A bit in a magnetic tunnel junction is stored in the direction of a thin magnetic layer, up or down. A write current $I$ above the critical value $I_{c0}$ tips the magnetisation over, but its torque vanishes at perfect alignment, so the current can only amplify a tilt that heat supplies. While the tilt angle $\theta$ is small, the current makes it grow as

$$\theta \propto e^{(i-1)t/\tau}, \qquad i = I/I_{c0},$$

with $\tau \approx 1.0$ ns in the junction modelled here, whose layer is treated as a single rigid magnet.

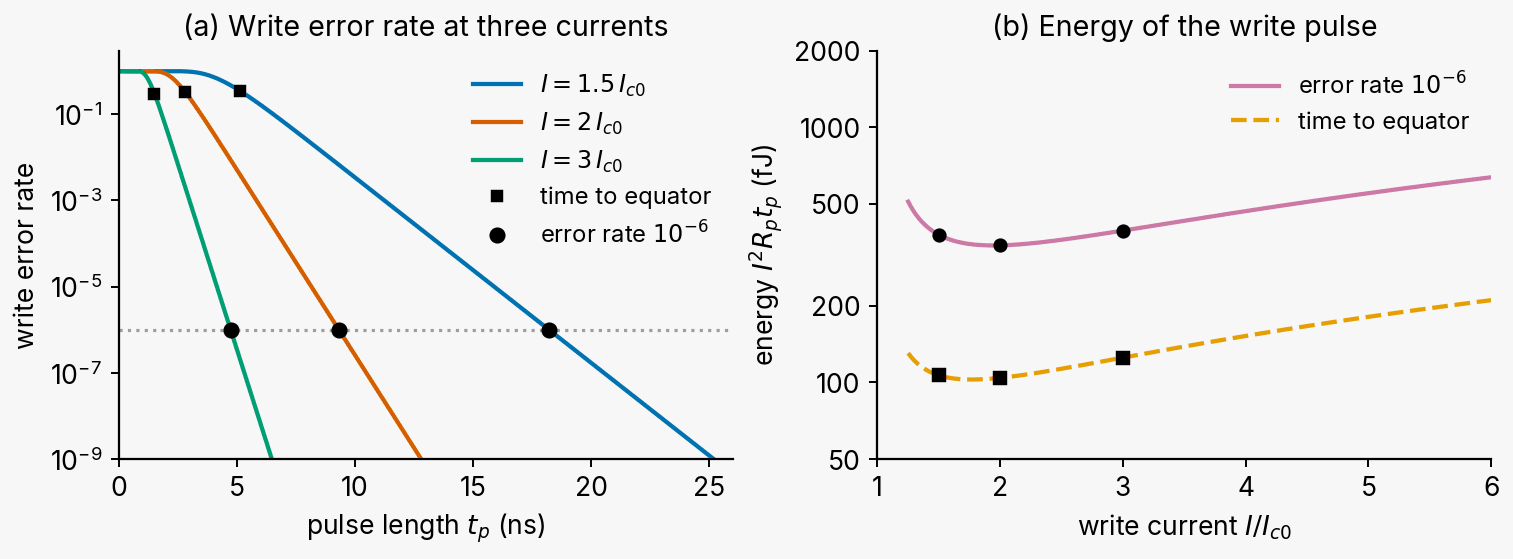

Start with the squares in panel (a). Each marks the time at which the current alone brings a bit with a typical starting tilt to the equator, halfway to reversal. Read the error rate there: a pulse that suits the typical bit leaves a good part of the others unwritten.

Now follow the straight tails. Heat goes on kicking the magnetisation during the pulse. The late bits are those in which the starting tilt and the early kicks nearly cancel, leaving the current little to amplify. This net tilt can point in any direction around the axis, so the chance that it lies within a small angle $\theta$ scales as an area, $\theta^2$. The error rate therefore falls as $e^{-2(i-1)t/\tau}$. Test this between the dotted line and the bottom of the panel, three decades lower. The blue curve needs about 7 ns for that descent. The orange curve has twice the value of $i-1$, and should need half as long; check it on the time axis.

Panel (b) adds the cost. Pulse energy is power times duration, with the resistance $R_p$ held fixed. Power grows as $i^2$, while the required time shrinks roughly as $1/(i-1)$, so

$$E \propto \frac{i^2}{i-1}.$$

This has its minimum at $i=2$ and takes equal values at $i=1.5$ and $i=3$. Compare the outer two circles on the pink curve: doubling the current quadruples the power, but cuts the pulse to about a quarter.

Finally, look at the gap between the curves. On a logarithmic axis it is a ratio: at $i=2$, writing reliably costs over three times the energy of bringing a typical bit to the equator.

The run behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
